# Indium pre-dose for an abrupt InGaN well: limits and scaling

## Premises and bookkeeping

I count indium in monolayers: one monolayer fills all group-III sites of one atomic layer. Well layers are numbered $n=1,\dots,N$. Layer $n$ incorporates the indium fraction $x_n$, and $s_n$ is the indium still floating on the surface once that layer is complete.

My premises are:

- Each well layer receives $x_0$ monolayers of indium, with $0<x_0<1$. Gallium fills the sites that indium leaves free.
- A constant fraction $R$, with $0<R<1$, of the available indium floats up. The rest is incorporated.
- The GaN surface carries no indium before the pre-flow. The pre-flow puts down $p$ monolayers, all of which float until growth starts.
- Removal at the end of the well takes floating indium alone. No indium arrives afterwards.

With $s_0=p$, the balance for each layer is

$$x_n=(1-R)(s_{n-1}+x_0),\qquad s_n=R(s_{n-1}+x_0).$$

## The dose that works at both interfaces

I require $x_1=x_0$. Then $(1-R)(p+x_0)=x_0$, which has the single solution

$$p=s^*=x_0F,\qquad F=\frac{R}{1-R}.$$

This dose is also the fixed point of the float: $R(s^*+x_0)=s^*$. Every well layer therefore has $x_n=x_0$, and $s^*$ is still floating after layer $N$.

If an amount $u$ stays on the surface after removal, the first barrier layer takes up $(1-R)u$. An indium-free barrier needs $u=0$, so the amount to remove is exactly $s^*$. The indium budget closes: the pre-dose comes off again, and the well holds the $Nx_0$ supplied during its growth.

## Dimensional analysis

Let $\sigma$ be the areal density of group-III sites, $d$ the monolayer thickness and $g$ the growth rate. The balance contains neither $d$ nor $g$, so the areal pre-dose is $\Theta=\sigma f(x_0,R)$. The balance is linear in the indium amounts, which reduces this to $\Theta=\sigma x_0F(R)$.

Time enters through $\tau=d/g$, the growth time of one monolayer. The well receives indium at the rate $\sigma x_0/\tau$. If the pre-flow delivers $k$ times that rate, it must last

$$t_p=\frac{\tau F}{k}.$$

At fixed $k$ the composition cancels. The pre-flow takes as long as one monolayer of growth at $k=F$, and as long as the whole well at $k=F/N$.

## Small and large $R$

For small $R$,

$$F=R+R^2+\dots$$

Keeping $R$ alone underestimates $F$ by the relative amount $R$.

For $R$ near 1, I set $\varepsilon=1-R$ and get

$$F=\frac1\varepsilon-1.$$

The correction $-1$ completes the expression. Keeping $1/\varepsilon$ alone overestimates $F$ by the relative amount $(1-R)/R$.

The two one-term forms are equally wrong when $R^2+R-1=0$, at $R=(\sqrt5-1)/2=$ 0.618. A second crossover is $R=1/2$, where the float equals the supply for one layer, $s^*=x_0$.

The full factor $F=s^*/x_0$ is compared here with its one-term forms $R$ and $1/(1-R)$, all plotted against $R$. The small-$R$ form falls further and further below the full curve, while $1/(1-R)$ stays above it by the same amount, 1, throughout. At the marked $R=$ 0.618 the full curve lies midway between the two.

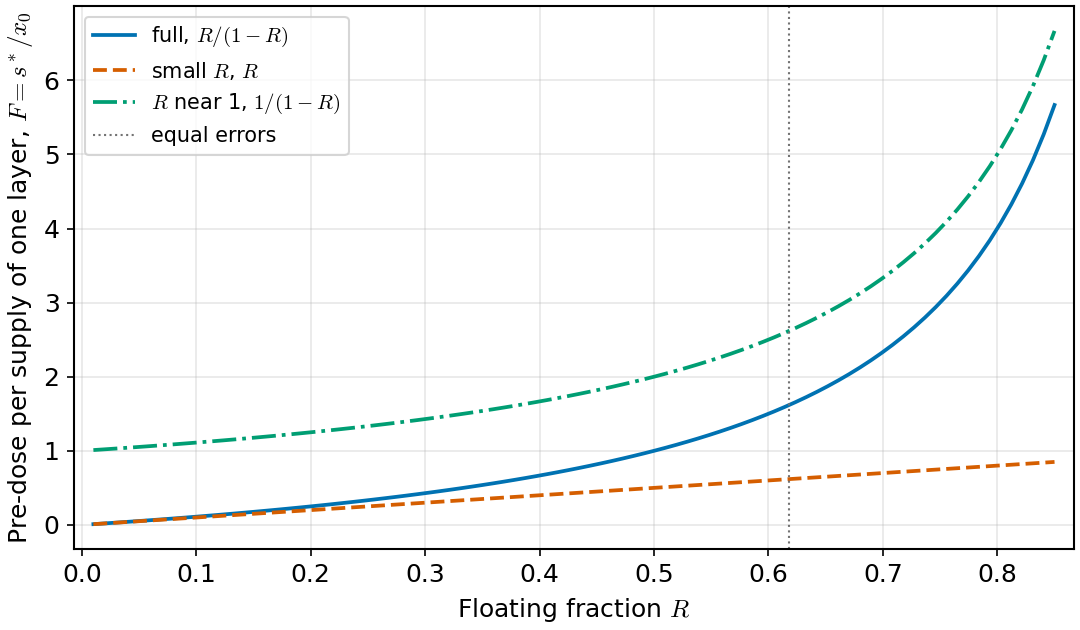

The segregation length gives another view. In monolayers it is $\ell=-1/\ln R$, so $R=e^{-1/\ell}$ and

$$F=\frac{1}{e^{1/\ell}-1}.$$

For small $\ell$ this is $e^{-1/\ell}+e^{-2/\ell}+\dots$. For large $\ell$ I expand the exponential in $1/\ell$ and invert the series:

$$F=\ell-\frac12+\frac1{12\,\ell}+\dots$$

The leading dose for strong segregation is thus one segregation length of well material, less half a monolayer's supply.

## Small and large $x_0$

At fixed $R$ the dose is proportional to $x_0$, with no higher terms. A bound appears if I add the premise that the float may fill at most one monolayer. Then $s^*\le1$ requires

$$R\le R_c=\frac1{1+x_0}=1-x_0+x_0^2-\dots$$

or, at fixed $R$, $x_0\le(1-R)/R$. For $R\le1/2$ every composition satisfies this.

## Wrong dose and well thickness

Let $p=qs^*$. Subtracting the fixed point from the balance gives $s_n-s^*=R(s_{n-1}-s^*)$, hence

$$\frac{x_n}{x_0}=1-(1-q)R^n,\qquad s_N=s^*\left[1-(1-q)R^N\right].$$

Without a pre-dose, $q=0$, the float at the end is smaller than $s^*$. Equal dose and removal therefore belong together.

The mean composition of the undosed well follows from the geometric sum:

$$\frac{\bar x}{x_0}=1-\frac FN\left(1-R^N\right).$$

- **Thick well, $R^N\to0$:** $\bar x/x_0\to1-F/N$, with the correction $+FR^N/N$.
- **Thin well, $N\varepsilon\to0$:** $x_n/x_0=n\varepsilon-\tfrac12n(n-1)\varepsilon^2+\dots$, so $\bar x/x_0=\tfrac12(N+1)\varepsilon-\tfrac16(N^2-1)\varepsilon^2+\dots$

The crossover scale is $N=F$. There the thick-well form has fallen to zero, while the leading thin-well form gives $1/2$, because $N+1=1/\varepsilon$.

## Incomplete removal

If a fraction $f$ of $s^*$ stays behind, the first barrier layer contains $(1-R)fs^*=fRx_0$. The first $M$ barrier layers together contain $fs^*(1-R^M)$, which tends to $fs^*$. A dose short by the same fraction, $1-q=f$, lowers the first well layer by $fRx_0$. The two errors mirror each other.

## Error in the segregation fraction

Suppose I calculate the dose with $R+\delta$, where $R+\delta<1$, while the surface follows $R$. Inserting that dose in the first balance gives

$$\frac{x_1}{x_0}-1=\frac{\delta}{1-R-\delta}=\frac{\delta}{1-R}+\frac{\delta^2}{(1-R)^2}+\dots$$

The tolerance on $\delta$ shrinks in proportion to $1-R$. For $x_0\le1/2$, the first layer reaches twice its intended composition at $\delta=(1-R)/2$.

## Numbers for trimethylindium before InGaN on GaN

I take a model well with $x_0=$ 0.15, $N=$ 12 layers and a growth rate of 0.05 nm/s. The assumed parameters are $R=$ 0.8, $d=$ 0.26 nm, $\sigma=$ 11 nm⁻², $k=$ 1 and an error $\delta=$ 0.02. The results belong to this model.

| Quantity | Value |
|---|---|
| Pre-dose, and amount to remove, $s^*$ | 0.600 monolayers |
| Areal pre-dose $\Theta$ | 6.60 nm⁻² |
| Growth time per monolayer $\tau$ | 5.20 s |
| Pre-flow time $t_p$ | 20.8 s |
| Segregation length $\ell$ | 4.48 monolayers |
| Segregation length $\ell d$ | 1.17 nm |
| Thickness crossover $F$ | 4 monolayers |
| One-monolayer bound $R_c$ | 0.870 |
| Mean composition without pre-dose | 0.103 |
| Last-layer composition without pre-dose | 0.140 |
| First-layer excess caused by $\delta$ | 11.1 % of $x_0$ |

The model lies on the strong-segregation side of $R=$ 0.618, and below the one-monolayer bound. Its well is thicker than the crossover $F$. The large-$\ell$ form without its last term, $x_0(\ell-1/2)$, gives 0.5972 monolayers, against 0.6000 from the full expression.

For this well I therefore dose 0.600 monolayers before growth and take the same amount off before the GaN barrier starts.